# Barrier condition for a selective temperature window

Two areas of one wafer receive the same precursor pulse of length $t$. On the growth area (index 1) the precursor chemisorbs over a barrier $E_1$, and on the non-growth area (index 2) over a barrier $E_2$. The comments below derive the following statement and draw its consequences.

> For first-order reactions with a common prefactor $\nu$ and a tolerance $0<\varepsilon<1/2$, there is a temperature at which the coverage is at least $1-\varepsilon$ on the growth area and at most $\varepsilon$ on the non-growth area if and only if $\nu t>\ln(1/\varepsilon)$ and
> $$\frac{E_2}{E_1}\ \ge\ \frac{\ln\{\nu t/\ln[1/(1-\varepsilon)]\}}{\ln\{\nu t/\ln(1/\varepsilon)\}} .$$
> Numerator and denominator are then both positive. For $\varepsilon\ll1$ the numerator becomes $\ln(\nu t/\varepsilon)$.

## 1. On the premises

The statement rests on five premises, which are also its range of validity.

- **P1, sites.** Each area carries $n$ equivalent sites per unit area, with the same $n$ on both. A site is the room taken by one chemisorbed molecule. The coverage $\theta_i$ is the fraction of sites on area $i$ that have reacted, and it is zero when the pulse begins.
- **P2, self-limitation.** A site reacts once and irreversibly. A molecule that strikes an occupied site leaves again. Sites do not influence each other, and no adsorbed species passes from one area to the other.
- **P3, supply.** Both areas receive the same flux $\Phi$ of molecules per unit area and time. The flux is constant during the pulse and is held at the same value for all temperatures compared.
- **P4, activation.** A molecule that strikes a free site on area $i$ reacts with probability $s_0\exp(-E_i/k_BT)$, where $k_B$ is Boltzmann's constant. The barriers are positive energies per molecule. The factor $0<s_0\le1$ is common to both areas, and neither $s_0$ nor $E_i$ depends on temperature or coverage.
- **P5, temperature.** Both areas have the same constant absolute temperature $T$, which may be given any positive value.

## 2. On "first order" and "common prefactor"

Let $\tau$ be the time since the pulse began. Of the $\Phi$ molecules that arrive per unit area and time, the fraction $1-\theta_i$ meets a free site, and P4 gives the fraction of these that reacts. Each reaction fills one site, so the site balance is

$$n\,\frac{d\theta_i}{d\tau}=\Phi\,(1-\theta_i)\,s_0\,e^{-E_i/k_BT}.$$

Division by $n$ gives

$$\frac{d\theta_i}{d\tau}=k_i(1-\theta_i),\qquad k_i=\nu\,e^{-E_i/k_BT},\qquad \nu=\frac{s_0\Phi}{n}. \tag{1}$$

"First order" thus means first order in the fraction of free sites. The prefactor $\nu$ has the dimension of an inverse time and is proportional to the flux. It is common to the two areas because $s_0$, $\Phi$ and $n$ are.

Separating the variables in (1) and integrating over the pulse, with the initial condition of P1, gives

$$\int_0^{\theta_i}\frac{d\theta}{1-\theta}=\ln\frac{1}{1-\theta_i}=k_it .$$

Solved for the coverage at the end of the pulse, this reads

$$\theta_i=1-e^{-x_i},\qquad x_i=k_it=\nu t\,e^{-E_i/k_BT}. \tag{2}$$

We call the pure number $x_i$ the reactive exposure of area $i$. Flux and pulse time enter it through the product $\nu t$, which is $s_0$ times the number of molecules that strike one site during the pulse. Doubling the flux therefore has the same effect as doubling the pulse time.

## 3. On the two coverage demands

The coverage in (2) rises strictly with $x_i$, so a bound on a coverage is equivalent to a bound on an exposure. On the growth area, $\theta_1\ge1-\varepsilon$ means $e^{-x_1}\le\varepsilon$. On the non-growth area, $\theta_2\le\varepsilon$ means $e^{-x_2}\ge1-\varepsilon$. Taking logarithms and changing signs turns the demands into

$$x_1\ge a\equiv\ln\frac1\varepsilon,\qquad x_2\le b\equiv\ln\frac{1}{1-\varepsilon}. \tag{3}$$

Both $a$ and $b$ are positive. The inequality $a>b$ is equivalent to $1-\varepsilon>\varepsilon$, that is, to $\varepsilon<1/2$. This is the reason for restricting the tolerance: for $\varepsilon\ge1/2$ two equal coverages of one half would meet both demands. With the restriction, the quantity

$$\Lambda=\ln\frac ab \tag{4}$$

is positive. It is the logarithm of the least factor by which the two exposures must differ, and it depends on the tolerance alone.

Define the selectivity of the pulse as $S=(\theta_1-\theta_2)/(\theta_1+\theta_2)$. It rises with $\theta_1$ and falls with $\theta_2$. Its least value under the two demands is therefore taken at $\theta_1=1-\varepsilon$ and $\theta_2=\varepsilon$, and meeting them guarantees $S\ge1-2\varepsilon$.

## 4. On which demand gives which edge

Differentiating the exposure in (2) at fixed $\nu t$ gives

$$\frac{dx_i}{dT}=\frac{E_i}{k_BT^2}\,x_i>0 .$$

Heating raises both coverages. The demand on the growth area must then bound the temperature from below, and the demand on the non-growth area must bound it from above.

To find the bounds, insert (2) into (3), divide by $\nu t$ and take logarithms. The first demand becomes $-E_1/k_BT\ge\ln(a/\nu t)$ and the second $-E_2/k_BT\le\ln(b/\nu t)$. Multiplication by $-1$ reverses both inequalities:

$$\frac{E_1}{k_BT}\le L_1\equiv\ln\frac{\nu t}{a},\qquad \frac{E_2}{k_BT}\ge L_2\equiv\ln\frac{\nu t}{b}. \tag{5}$$

Each step can be reversed, so (5) is equivalent to the two coverage demands. Subtracting the definitions gives

$$L_2=L_1+\Lambda . \tag{6}$$

## 5. On "both positive"

Solving (5) for $T$ requires division by $L_1$ and $L_2$, so their signs must be settled first. The left side of the first inequality is positive by P4 and P5. If $L_1\le0$, no temperature satisfies it. The cause is visible in (2): the exposure $x_1$ stays below $\nu t$ at every finite temperature, so heating cannot make up for a pulse with $\nu t\le a$. A first necessary condition is therefore

$$\nu t>\ln\frac1\varepsilon . \tag{7}$$

Condition (7) says $L_1>0$. By (6), $L_2$ is then positive as well, and no second condition is needed.

The condition cannot be dropped from the statement. For $b<\nu t<a$ the quotient $L_2/L_1$ is negative, and for $\nu t<b$ it lies between zero and one. In both cases any pair of barriers with $E_2>E_1$ would satisfy $E_2/E_1\ge L_2/L_1$, although the growth area cannot reach the demanded coverage.

## 6. On eliminating the temperature

With (7) in force, multiply each inequality in (5) by the positive number $T/L_i$. The two demands together become

$$T_{\rm lo}\le T\le T_{\rm hi},\qquad T_{\rm lo}=\frac{E_1}{k_BL_1},\qquad T_{\rm hi}=\frac{E_2}{k_BL_2}. \tag{8}$$

This interval is the selective temperature window. At its lower edge $\theta_1=1-\varepsilon$, and at its upper edge $\theta_2=\varepsilon$.

If some temperature meets both demands, then $T_{\rm lo}\le T_{\rm hi}$. Conversely, if $T_{\rm lo}\le T_{\rm hi}$, every temperature in the interval meets them, and P5 allows it to be chosen. Multiplying $E_1/L_1\le E_2/L_2$ by the positive number $L_2/E_1$ gives the barrier condition

$$\boxed{\ r\equiv\frac{E_2}{E_1}\ \ge\ R\equiv\frac{L_2}{L_1}=\frac{\ln(\nu t/b)}{\ln(\nu t/a)}\ } \tag{9}$$

Together with (7) it is necessary and sufficient, which proves the opening statement. The barriers appear on the left, and the pulse and the tolerance on the right.

The margin by which (9) is met fixes the relative width of the window. From (8),

$$\frac{T_{\rm hi}}{T_{\rm lo}}=\frac rR,\qquad T_{\rm hi}-T_{\rm lo}=T_{\rm lo}\left(\frac rR-1\right). \tag{10}$$

At $r=R$ the window is a single temperature. With (6), the threshold can also be written

$$R=1+\frac{\Lambda}{L_1}. \tag{11}$$

Three consequences follow. First, $R>1$, so $E_2>E_1$ is necessary but is not sufficient. Second, $R$ falls as $\nu t$ grows: it diverges as $\nu t$ approaches $a$ from above and tends to one as $\nu t\to\infty$. Third, a smaller tolerance raises $a$ and lowers $b$, which raises $\Lambda$, lowers $L_1$ and so raises $R$.

## 7. On the form for small tolerance

Write $b=\int_0^\varepsilon du/(1-u)$. Inside the interval of integration the integrand lies between $1$ and $1/(1-\varepsilon)$, so

$$\varepsilon<b<\frac{\varepsilon}{1-\varepsilon}.$$

Divide by $\varepsilon$ and take logarithms. The quantity $\delta=\ln(b/\varepsilon)$ then obeys $0<\delta<b$. The series $b=\varepsilon+\varepsilon^2/2+\dots$ gives $\delta=\varepsilon/2+O(\varepsilon^2)$. Replacing $b$ by $\varepsilon$ in (9) yields the form for $\varepsilon\ll1$,

$$\frac{E_2}{E_1}\ \ge\ R_0\equiv\frac{\ln(\nu t/\varepsilon)}{\ln[\nu t/\ln(1/\varepsilon)]}. \tag{12}$$

Since $\ln(\nu t/\varepsilon)=L_2+\delta$, the two thresholds differ by

$$R_0-R=\frac{\delta}{L_1},\qquad 0<R_0-R<\frac{b}{L_1}. \tag{13}$$

Given (7), condition (12) is thus sufficient for a window, and it overstates the necessary ratio by less than $b/L_1$.

It is also a necessary and sufficient condition in its own right. The replacement amounts to demanding $x_2\le\varepsilon$, that is, $\theta_2\le1-e^{-\varepsilon}$, and the argument of comments 4 to 6 applies unchanged to that demand. The limit $1-e^{-\varepsilon}$ lies between $\varepsilon-\varepsilon^2/2$ and $\varepsilon$. In this sense (12) is the condition for a coverage of at most about $\varepsilon$ on the non-growth area.

## 8. On why a ratio of barriers appears

The quotient of the exposures in (2) contains the difference $\Delta E=E_2-E_1$ and is free of $\nu t$:

$$\frac{x_1}{x_2}=\frac{k_1}{k_2}=e^{\Delta E/k_BT}.$$

By (3) this quotient must be at least $a/b$, so every operating temperature satisfies

$$\Delta E\ge k_BT\Lambda . \tag{14}$$

If the temperature is fixed and the pulse time is free, (14) is also sufficient. The demands (3) then read

$$\frac{a}{k_1}\le t\le\frac{b}{k_2}, \tag{15}$$

and this interval contains a point when $k_1/k_2\ge a/b$, which is (14).

If the pulse time is fixed and the temperature is free, cooling makes (14) easier to meet, but it must stop at $T_{\rm lo}$, below which the growth area falls short of its coverage. Putting $T=T_{\rm lo}$ into (14) gives

$$\Delta E\ge E_1\,\frac{\Lambda}{L_1},$$

which is (9) with $R$ written as in (11). The ratio arises because the lowest usable temperature is proportional to $E_1$, and the required difference is proportional to that temperature.

Multiplying both barriers by one factor therefore multiplies both edges of the window by that factor and does not affect whether it exists. Adding one positive energy to both barriers leaves $k_1/k_2$ unchanged at each temperature, yet it lowers $r=1+\Delta E/E_1$ and closes the window if the addition is large enough.

## 9. On opening the window with a longer pulse

Let $r>1$. By (11), the condition $r\ge R$ is equivalent to $L_1\ge\Lambda/(r-1)$. Exponentiating and using the definitions of $L_1$ and $\Lambda$ gives

$$t\ge t_*=\frac a\nu\left(\frac ab\right)^{1/(r-1)}. \tag{16}$$

A pulse that satisfies (16) satisfies (7) too, because $a/b>1$. Within the premises, any pair with $E_2>E_1$ thus has a window for a sufficiently long pulse. The price is set by the exponent: halving $r-1$ squares the number $\nu t_*/a$.

At $t=t_*$ the two edges coincide. Inserting $L_1=\Lambda/(r-1)$ into $T_{\rm lo}$ gives their common value,

$$T_*=\frac{E_1(r-1)}{k_B\Lambda}=\frac{\Delta E}{k_B\Lambda}. \tag{17}$$

By (14), no pulse time permits selective operation above $T_*$. For $t>t_*$ both $L_1$ and $L_2$ are larger than at $t_*$, so both edges in (8) lie below $T_*$ and move down as the pulse lengthens.

Suppose now that P5 is narrowed, and that the temperature must lie in a prescribed interval from $T_A$ to $T_B$. Conditions (7) and (9) remain necessary. The demands can be met when the two intervals overlap, that is, when $\max(T_{\rm lo},T_A)\le\min(T_{\rm hi},T_B)$. If $T_A>T_*$, no choice of flux or pulse time produces an overlap.

## 10. On the least coverage of the non-growth area

The temperature can be eliminated from (2) directly. Since $e^{-E_2/k_BT}=(e^{-E_1/k_BT})^r$, the exposures are linked at every temperature by

$$x_2=\nu t\left(\frac{x_1}{\nu t}\right)^{r}.$$

The right side rises with $x_1$. Among all temperatures that cover the growth area as demanded, $x_2$ is therefore least at $x_1=a$, which is the lower edge $T_{\rm lo}$. There

$$x_{2,\min}=\nu t\,e^{-rL_1}=b\,e^{-L_1(r-R)}, \tag{18}$$

where the second form uses $\nu t=b\,e^{L_2}$ and $L_2=RL_1$.

Equation (18) holds whether or not a window exists, provided that (7) does. For $r>R$ the least exposure lies below the allowance $b$ by the factor $e^{-L_1(r-R)}$. For $r<R$ it exceeds the allowance, and $1-e^{-x_{2,\min}}$ is the least coverage that has to be accepted on the non-growth area.

## 11. On repeated cycles

To pass from one pulse to $N$ deposition cycles, add two premises about the co-reactant step between the pulses. On the growth area it restores a full set of free sites with the same barrier $E_1$. On the non-growth area it leaves the unreacted sites unchanged, while a site that has reacted counts as a nucleus from then on.

The demand on the growth area is then $x_1\ge a$ in each cycle, as before. On the non-growth area each pulse multiplies the fraction of unreacted original sites by $e^{-x_2}$. After $N$ cycles the nucleated fraction is $1-e^{-Nx_2}$, and keeping it at most $\varepsilon$ requires $x_2\le b/N$. Replacing $b$ by $b/N$ in (9) gives

$$\frac{E_2}{E_1}\ge R_N=R+\frac{\ln N}{L_1}. \tag{19}$$

The required ratio grows with the logarithm of the number of cycles. Solving (19) for $N$ gives the largest number of cycles for which a window remains,

$$N_{\max}=\left\lfloor e^{L_1(r-R)}\right\rfloor , \tag{20}$$

where the brackets denote the integer part. By (18) this is the integer part of $b/x_{2,\min}$, and it is reached by working at $T_{\rm lo}$. For finite barriers and a finite pulse it is finite, so the inherent selectivity of this model is lost after a limited number of cycles.

## 12. On unequal prefactors

Let the growth area keep the prefactor $\nu$ and give the non-growth area a prefactor $\nu_2$, also independent of temperature. Then $L_1$ is unchanged, and $L_2$ in (5) is replaced by $L_2+\ln(\nu_2/\nu)$. If $\nu_2t>b$, this sum is positive, and the steps of comment 6 give

$$\frac{E_2}{E_1}\ge R+\frac{\ln(\nu_2/\nu)}{L_1}. \tag{21}$$

A prefactor larger by a given factor on the non-growth area thus raises the threshold as much as that number of cycles does in (19). If instead $\nu_2t\le b$, the exposure $x_2$ stays below $b$ at every temperature, and the window has no upper edge.

## 13. Numerical illustration: an aminosilane on SiO₂ and SiN

Consider a model of aminosilane chemisorption in which one reaction binds one silyl group to a surface site. SiO₂ is given the role of the growth area and SiN that of the non-growth area. The assumed barriers are $E_1=$ 0.40 eV on SiO₂ and $E_2=$ 0.75 eV on SiN. The flux of 10²⁰ cm⁻² s⁻¹, the site density of 5 × 10¹⁴ cm⁻² and the factor $s_0=$ 0.5 are assumed as well. All results below belong to this model and are not properties of the two materials. The pulse time is set to $t=$ 1 s and the tolerance to $\varepsilon=$ 0.01.

**Threshold.** Equation (1) gives $\nu=$ 1.00 × 10⁵ s⁻¹, so that $\nu t=$ 1.00 × 10⁵. The exposure limits (3) are $a=$ 4.605 and $b=$ 0.01005, and condition (7) is met. The logarithms are $L_1=$ 9.986, $L_2=$ 16.11 and $\Lambda=$ 6.127. The threshold (9) is $R=$ 1.6136, and its small-tolerance form (12) is $R_0=$ 1.6141. Their difference, 5.0 × 10⁻⁴, lies below the bound $b/L_1=$ 0.0010 of (13). The barrier on SiN must therefore be at least 0.645 eV.

**Window.** The assumed barriers have the ratio $r=$ 1.875, which exceeds $R$. By (8) the window extends from 465 K to 540 K, a width of 75 K. Equation (2) gives the following values at the end of the pulse.

| Position | $T$ (K) | Free fraction $1-\theta_1$ on SiO₂ | Coverage $\theta_2$ on SiN |
|---|---|---|---|
| Below the window | 420 | 0.205 | 1.00 × 10⁻⁴ |
| Lower edge | 465 | 0.0100 | 7.39 × 10⁻⁴ |
| Inside | 500 | 9.20 × 10⁻⁵ | 0.00275 |
| Upper edge | 540 | 8.98 × 10⁻⁹ | 0.0100 |
| Above the window | 600 | 1.09 × 10⁻¹⁹ | 0.0489 |

In the first row too many sites on SiO₂ remain free, and in the last row too many sites on SiN have reacted. At 500 K both demands are met, with a selectivity $S=$ 0.9945. At that temperature (15) allows any pulse time from 0.496 s to 3.65 s. By (16) and (17), shortening the pulse to 0.0506 s shrinks the window to the single temperature 663 K.

**A smaller barrier on SiN.** With an assumed $E_2=$ 0.60 eV instead, the ratio is 1.50 and falls short of $R$. There is no window at the chosen pulse time, and by (18) the least coverage on SiN compatible with the demand on SiO₂ is 0.0308. A window first opens at a pulse time of 9.67 s and a temperature of 379 K.

How long must the pulse be for a window to open? The figure shows the edges (8) against the pulse time for both barriers on SiN, with $E_1=$ 0.40 eV, $\nu=$ 1.00 × 10⁵ s⁻¹ and $\varepsilon=$ 0.01 held fixed. The window, which lies above $T_{\rm lo}$ and below $T_{\rm hi}$, opens where the edges cross, at 0.0506 s for $E_2=$ 0.75 eV but only at 9.67 s for $E_2=$ 0.60 eV, and it moves to lower temperatures as the pulse lengthens.

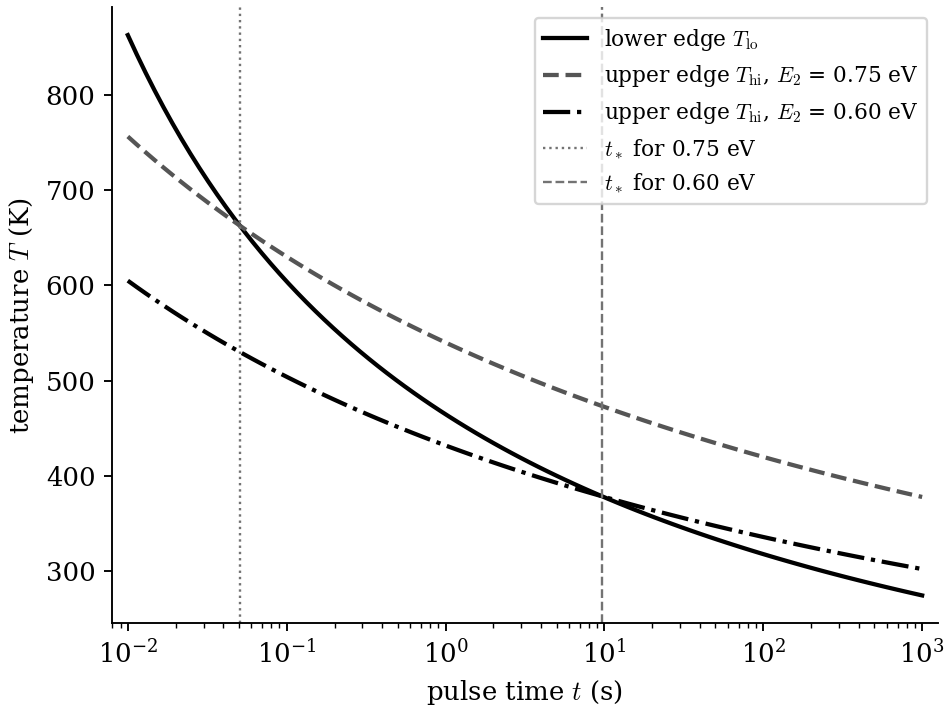

**Cycles.** With the original barriers and the premises of comment 11, equation (20) gives $N_{\max}=$ 13 cycles. To keep the nucleated fraction on SiN within the tolerance for 100 cycles, (19) requires a ratio of at least 2.07, which at the same barrier on SiO₂ means a barrier on SiN of at least 0.830 eV.